## Entropy production as system–bath correlation

A system $S$ and heat baths $r=1,\dots,R$ evolve together unitarily. The entropy production of the system is shown to equal a relative entropy between the joint state and an uncorrelated state with equilibrium baths. It splits into a mutual information and a displacement of the baths from equilibrium. For a single bath the identity becomes Landauer's principle in the form of an equality, with a separate term for the finite size of the bath.

### 1. Premises and conventions

Entropies are in nats, $S(\rho)=-\mathrm{Tr}\,\rho\ln\rho$, and $\beta_r=1/(k_BT_r)$ with $0<T_r<\infty$. The letter $B$ denotes all baths together. The premises are:

1. The Hamiltonian is
$$H(t)=H_S(t)+\sum_r H_r+V(t),$$
where each $H_r$ is independent of time and acts on bath $r$ alone. The drive $H_S(t)$ and the coupling $V(t)$ are arbitrary, so the joint evolution is a unitary $U(t)$.
2. The system has finite dimension. Each $H_r$ is bounded below, and $Z_r(b)=\mathrm{Tr}\,e^{-bH_r}$ is finite for every $b>0$. The mean bath energies are finite at the times considered.
3. The initial state is a product,
$$\rho_{SB}(0)=\rho_S(0)\otimes\gamma_B,\qquad \gamma_B=\bigotimes_r\gamma_r,\qquad \gamma_r=\frac{e^{-\beta_rH_r}}{Z_r(\beta_r)}. \tag{1}$$

By the Gibbs variational principle, $S(\rho)\le b\,\mathrm{Tr}(H_r\rho)+\ln Z_r(b)$ for a state $\rho$ of bath $r$. Premise 2 therefore makes all entropies below finite, and they may be added and subtracted.

With $E_r(t)=\mathrm{Tr}[H_r\rho_B(t)]$ and $\Delta E_r=E_r(t)-E_r(0)$, the heat **lost** by bath $r$ is
$$Q_r=-\Delta E_r. \tag{2}$$
The work done by the time dependence of $H$ is the change of the total mean energy, $W=\Delta\langle H_S+V\rangle+\sum_r\Delta E_r$. Hence $\Delta\langle H_S+V\rangle=W+\sum_rQ_r$: heat lost by the baths enters the system together with its coupling.

The entropy production between time 0 and time $t$ is
$$\Sigma=\Delta S_S-\sum_r\beta_rQ_r,\qquad \Delta S_S=S(\rho_S(t))-S(\rho_S(0)). \tag{3}$$

### 2. Relative entropy and its sign

For states $\rho,\sigma$ with the support of $\rho$ inside that of $\sigma$, define
$$D(\rho\|\sigma)=\mathrm{Tr}\,\rho\ln\rho-\mathrm{Tr}\,\rho\ln\sigma. \tag{4}$$

Let $\rho=\sum_ip_i|i\rangle\langle i|$ and $\sigma=\sum_js_j|j\rangle\langle j|$ in complete orthonormal bases, and let $c_{ij}=|\langle i|j\rangle|^2$. Completeness gives $\sum_jc_{ij}=\sum_ic_{ij}=1$. Since both states have unit trace, $\sum_{ij}c_{ij}(s_j-p_i)=0$, and this zero may be added to (4):
$$D(\rho\|\sigma)=\sum_{ij}c_{ij}\left[p_i\ln\frac{p_i}{s_j}-p_i+s_j\right]. \tag{5}$$

The inequality $\ln x\le x-1$ with $x=s_j/p_i$ shows that each bracket with $p_i>0$ is non-negative. For $p_i=0$ the bracket equals $s_j\ge0$. The support condition excludes $s_j=0$ where $p_i>0$ and $c_{ij}>0$. Therefore
$$D(\rho\|\sigma)\ge0. \tag{6}$$

If $D=0$, every term of (5) vanishes. Since $\ln x=x-1$ requires $x=1$, this gives $p_i=s_j$ whenever $\langle i|j\rangle\ne0$. Then $p_i\langle i|j\rangle=s_j\langle i|j\rangle$ for all $i,j$, which is $\langle i|\rho|j\rangle=\langle i|\sigma|j\rangle$, so $\rho=\sigma$. Conversely, $\rho=\sigma$ gives $D=0$.

### 3. The identity

The reference state is $\rho_S(t)\otimes\gamma_B$: the actual reduced state of the system, next to baths in their initial equilibrium.

**Support.** If $\rho_S(t)|k\rangle=0$, then
$$\mathrm{Tr}\left[\rho_{SB}(t)\,(|k\rangle\langle k|\otimes1)\right]=\langle k|\rho_S(t)|k\rangle=0.$$
Thus $\rho_{SB}(t)$ has no weight on $|k\rangle\otimes B$. Since $\gamma_B$ has full support, definition (4) applies.

**Logarithm of the product.** On this support,
$$\ln[\rho_S(t)\otimes\gamma_B]=\ln\rho_S(t)\otimes1+1\otimes\ln\gamma_B .$$
Each term acts on one factor, so the trace with $\rho_{SB}(t)$ needs the reduced states alone:
$$D(\rho_{SB}(t)\|\rho_S(t)\otimes\gamma_B)=-S(\rho_{SB}(t))+S(\rho_S(t))-\mathrm{Tr}\,\rho_B(t)\ln\gamma_B. \tag{7}$$

**Bath term.** From (1), $\ln\gamma_B=-\sum_r[\beta_rH_r+\ln Z_r(\beta_r)]$. Hence
$$-\mathrm{Tr}\,\rho_B(t)\ln\gamma_B=\sum_r[\beta_rE_r(t)+\ln Z_r(\beta_r)].$$
At time 0 the bath state is $\gamma_B$, and the same expression equals $S(\gamma_B)$. Subtraction removes the partition functions:
$$-\mathrm{Tr}\,\rho_B(t)\ln\gamma_B=S(\gamma_B)+\sum_r\beta_r\Delta E_r. \tag{8}$$

**Joint entropy.** A unitary leaves the eigenvalues of the joint state unchanged, and the entropy of a product state is additive:
$$S(\rho_{SB}(t))=S(\rho_{SB}(0))=S(\rho_S(0))+S(\gamma_B). \tag{9}$$

Insertion of (8) and (9) into (7) cancels $S(\gamma_B)$. With (2) and (3),
$$D(\rho_{SB}(t)\|\rho_S(t)\otimes\gamma_B)=\Delta S_S+\sum_r\beta_r\Delta E_r=\Sigma. \tag{10}$$

**Splitting.** The mutual information is
$$I(S{:}B)=S(\rho_S(t))+S(\rho_B(t))-S(\rho_{SB}(t))=D(\rho_{SB}(t)\|\rho_S(t)\otimes\rho_B(t)).$$
Adding and subtracting $S(\rho_B(t))$ in (7) gives
$$D(\rho_{SB}(t)\|\rho_S(t)\otimes\gamma_B)=I(S{:}B)+\left[-S(\rho_B(t))-\mathrm{Tr}\,\rho_B(t)\ln\gamma_B\right].$$
The bracket is $D(\rho_B(t)\|\gamma_B)$. Together with (6) and (10),
$$\boxed{\Sigma=D(\rho_{SB}(t)\|\rho_S(t)\otimes\gamma_B)=I(S{:}B)+D(\rho_B(t)\|\gamma_B)\ge0.} \tag{11}$$

**Vanishing entropy production.** If $\Sigma=0$, both terms of (11) vanish. Then $\rho_B(t)=\gamma_B$, so every $Q_r$ is zero, and (3) gives $\Delta S_S=0$. A process that changes the entropy of the system thus has $\Sigma>0$ under the stated premises.

**Several baths.** Let $\rho_r(t)$ be the reduced state of bath $r$. Since $\ln\gamma_B$ is a sum over baths, adding and subtracting $\sum_rS(\rho_r(t))$ gives
$$D(\rho_B(t)\|\gamma_B)=\left[\sum_rS(\rho_r(t))-S(\rho_B(t))\right]+\sum_rD(\rho_r(t)\|\gamma_r). \tag{12}$$
The first bracket equals $D(\rho_B(t)\|\bigotimes_r\rho_r(t))\ge0$ and measures the correlations among the baths.

### 4. One bath: Landauer equality and finite size

For $R=1$ the bath index is dropped: the bath Hamiltonian is $H_B$, its energy gain is $\Delta E_B=-Q$, and $\gamma_b=e^{-bH_B}/Z(b)$. Equation (11) becomes
$$\beta\Delta E_B=[S(\rho_S(0))-S(\rho_S(t))]+I(S{:}B)+D(\rho_B(t)\|\gamma_\beta). \tag{13}$$
Dropping the two non-negative terms leaves Landauer's bound: the heat given to the bath is at least $k_BT$ times the entropy removed from the system.

The last term of (13) contains a part fixed by the bath energy. Suppose that some $\beta'>0$ satisfies
$$E(\beta')\equiv\mathrm{Tr}\,H_B\gamma_{\beta'}=\mathrm{Tr}\,H_B\rho_B(t).$$
For each $b>0$,
$$D(\rho_B(t)\|\gamma_b)=-S(\rho_B(t))+bE(\beta')+\ln Z(b).$$
The difference of this expression at $b=\beta$ and $b=\beta'$ is
$$D(\rho_B(t)\|\gamma_\beta)-D(\rho_B(t)\|\gamma_{\beta'})=(\beta-\beta')E(\beta')+\ln\frac{Z(\beta)}{Z(\beta')}. \tag{14}$$
The right side depends on the bath state through its energy alone. It is therefore unchanged if $\rho_B(t)$ is replaced by $\gamma_{\beta'}$. The left side then becomes $D(\gamma_{\beta'}\|\gamma_\beta)-0$. Hence
$$D(\rho_B(t)\|\gamma_\beta)=D(\rho_B(t)\|\gamma_{\beta'})+D(\gamma_{\beta'}\|\gamma_\beta). \tag{15}$$

To evaluate the last term, set
$$G(b)=D(\gamma_b\|\gamma_\beta)=(\beta-b)E(b)+\ln Z(\beta)-\ln Z(b).$$
The derivatives $d\ln Z/db=-E(b)$ and $dE/db=-\mathrm{Var}_b(H_B)$ give $G'(b)=-(\beta-b)\mathrm{Var}_b(H_B)$. Since $G(\beta)=0$,
$$D(\gamma_{\beta'}\|\gamma_\beta)=\int_{\beta'}^{\beta}(\beta-b)\,\mathrm{Var}_b(H_B)\,db. \tag{16}$$

Equations (13) and (15) combine into
$$\beta\Delta E_B=[S(\rho_S(0))-S(\rho_S(t))]+I(S{:}B)+D(\rho_B(t)\|\gamma_{\beta'})+D(\gamma_{\beta'}\|\gamma_\beta). \tag{17}$$
The last term is the finite-size correction. Since the two terms before it are non-negative, it strengthens Landauer's bound:
$$\beta\Delta E_B\ge[S(\rho_S(0))-S(\rho_S(t))]+D(\gamma_{\beta'}\|\gamma_\beta). \tag{18}$$

**Scaling with bath size.** Let $\mathrm{Var}_\beta(H_B)>0$ and regard $G$ as a function of the energy $E(b)$. Then $dG/dE=G'(b)/E'(b)=\beta-b$ and $d^2G/dE^2=-db/dE=1/\mathrm{Var}_b(H_B)$. At $b=\beta$ both $G$ and its first derivative vanish, so Taylor's theorem gives
$$D(\gamma_{\beta'}\|\gamma_\beta)=\frac{(\Delta E_B)^2}{2\,\mathrm{Var}_\beta(H_B)}+O((\Delta E_B)^3),\qquad \mathrm{Var}_\beta(H_B)=k_BT^2C, \tag{19}$$
with the heat capacity $C=dE/dT$. For a bath of $N$ identical non-interacting parts, each with energy variance $v$, relative entropies of product states add and each part takes up the energy $\Delta E_B/N$. At fixed $\Delta E_B$ the correction is then $(\Delta E_B)^2/(2Nv)+O(N^{-2})$, which tends to zero as $N$ grows. This limit concerns the last term of (17); the other two non-negative terms depend on the joint dynamics.

### 5. Illustration: a quantum-dot exciton and an acoustic phonon mode

**Model.** Consider a model of an exciton in an InAs quantum dot, with two bound exciton levels $|l\rangle$ and $|u\rangle$. Their assumed splitting is $\hbar\omega=$ 1 meV. The bath is one confined acoustic phonon mode with the same quantum $\hbar\omega$ and lowering operator $b$. The coupling is taken in resonant form with an assumed strength $g=$ 0.05 meV. With a suitable phase of $|u\rangle$,
$$H_0=\hbar\omega\left(|u\rangle\langle u|+b^\dagger b\right),\qquad V=ig\left(|u\rangle\langle l|\,b-|l\rangle\langle u|\,b^\dagger\right). \tag{20}$$
The numbers below are results of this model. The mode starts in equilibrium at $T=$ 4 K and the exciton in the mixture $\rho_S(0)=\tfrac12(|l\rangle\langle l|+|u\rangle\langle u|)$, whose entropy is $\ln2$. The evolution lasts $t=$ 12 ps.

**Evolution.** Each term of $V$ exchanges one exciton quantum for one phonon, so $[H_0,V]=0$ and $U=e^{-iH_0t/\hbar}e^{-iVt/\hbar}$. The first factor is a product of a system and a bath unitary, both diagonal in the level basis; it changes no population and no entropy. The second factor leaves $|l,0\rangle$ unchanged and rotates each pair $|u,n\rangle,|l,n+1\rangle$ by the angle $\theta\sqrt{n+1}$, where $\theta=gt/\hbar=$ 0.912.

Let $x=\beta\hbar\omega=$ 2.90, $q=e^{-x}$ and $p_n=(1-q)q^n$. The initial weights of the pair are $p_n/2$ and $p_{n+1}/2$. The rotation moves the net weight
$$J_n=\tfrac12(p_n-p_{n+1})\sin^2(\theta\sqrt{n+1})=\tfrac12(1-q)p_n\sin^2(\theta\sqrt{n+1}) \tag{21}$$
from $|u,n\rangle$ to $|l,n+1\rangle$. Coherences arise between these two states alone. They differ in both factors, so the coherences drop out of both partial traces and the reduced states stay diagonal. With $F=\sum_{n\ge0}J_n$ and $J_{-1}=0$, their populations are
$$P_u=\tfrac12-F,\qquad P_l=\tfrac12+F,\qquad P_n=p_n+J_{n-1}-J_n. \tag{22}$$
Each transferred unit of weight adds one phonon, hence $\Delta E_B=\hbar\omega F$.

**Terms of the equality.** The final exciton entropy is $S(\rho_S(t))=-P_u\ln P_u-P_l\ln P_l$. The initial mode entropy is $S(\gamma_\beta)=-\ln(1-q)+xq/(1-q)$. With (9),
$$I(S{:}B)=S(\rho_S(t))-\sum_nP_n\ln P_n-\ln2-S(\gamma_\beta),\qquad D(\rho_B(t)\|\gamma_\beta)=\sum_nP_n\ln\frac{P_n}{p_n}. \tag{23}$$

The mean phonon number rises from $\bar n=q/(1-q)$ to $\bar n'=\bar n+F$. The Gibbs state with this mean has $x'=\beta'\hbar\omega=\ln(1+1/\bar n')$. Since $Z(b)=1/(1-e^{-b\hbar\omega})$ with energies counted from $n=0$, the right side of (14) is
$$D(\gamma_{\beta'}\|\gamma_\beta)=(x-x')\bar n'+\ln\frac{1-e^{-x'}}{1-e^{-x}}. \tag{24}$$
The remaining term $D(\rho_B(t)\|\gamma_{\beta'})$ follows from (23) with $p_n$ replaced by $(1-e^{-x'})e^{-nx'}$.

**Values.** The sums over $J_n$ and $P_n$ are evaluated up to $n=9$; the initial Gibbs weight beyond this level is $q^{10}=$ 2.5 × 10⁻¹³. The transferred weight is $F=$ 0.303, so the upper exciton level keeps the population 0.197. The mode receives 0.303 meV, and the temperature of the Gibbs state with its final energy is 8.75 K.

| Term of (17) | Value (nats) | Times $k_BT$ (meV) |
|---|---:|---:|
| Entropy removed from the exciton | 0.1971 | 0.0679 |
| Mutual information $I(S{:}B)$ | 0.3113 | 0.1073 |
| Non-Gibbs part $D(\rho_B(t)\Vert\gamma_{\beta'})$ | 0.0541 | 0.0186 |
| Finite-size part $D(\gamma_{\beta'}\Vert\gamma_\beta)$ | 0.3169 | 0.1092 |
| Sum: $\beta\Delta E_B$ | 0.8793 | 0.3031 |

The entropy production is the sum of the three middle rows,
$$\Sigma=\Delta S_S+\beta\Delta E_B=I(S{:}B)+D(\rho_B(t)\|\gamma_\beta),$$
with the value 0.6822 nats. Of this, 45.6 percent is exciton–phonon correlation and 54.4 percent is displacement of the mode from its initial equilibrium. Landauer's bound alone requires a heat of 0.0679 meV for the entropy removed; the finite-size bound (18) raises this to 0.177 meV, and the mode receives 0.303 meV.

The heat received by the mode rises and falls back as the exciton and the mode exchange their quantum, and at every time $t>0$ shown it stays above both bounds. The curves give this heat, the finite-size bound (18) and Landauer's bound against the evolution time, with $T=$ 4 K, $\hbar\omega=$ 1 meV and $g=$ 0.05 meV held fixed. The finite-size bound lies between the other two curves, and the vertical line marks the time $t=$ 12 ps used in the table.

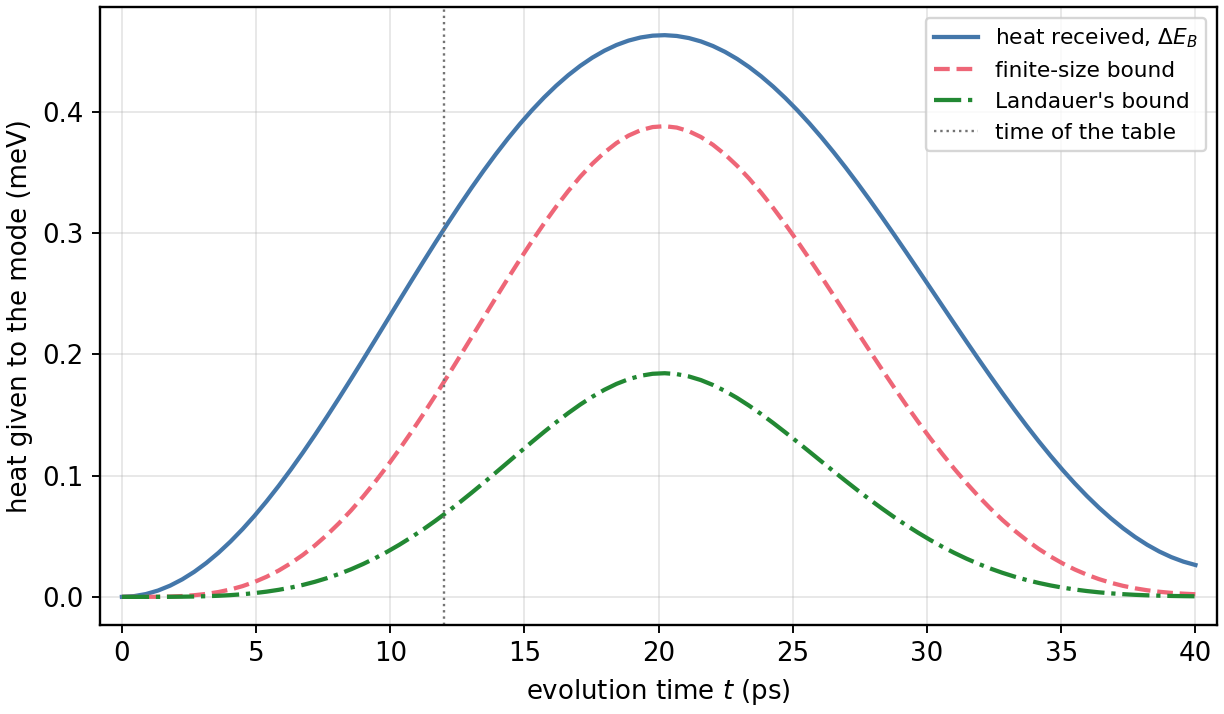

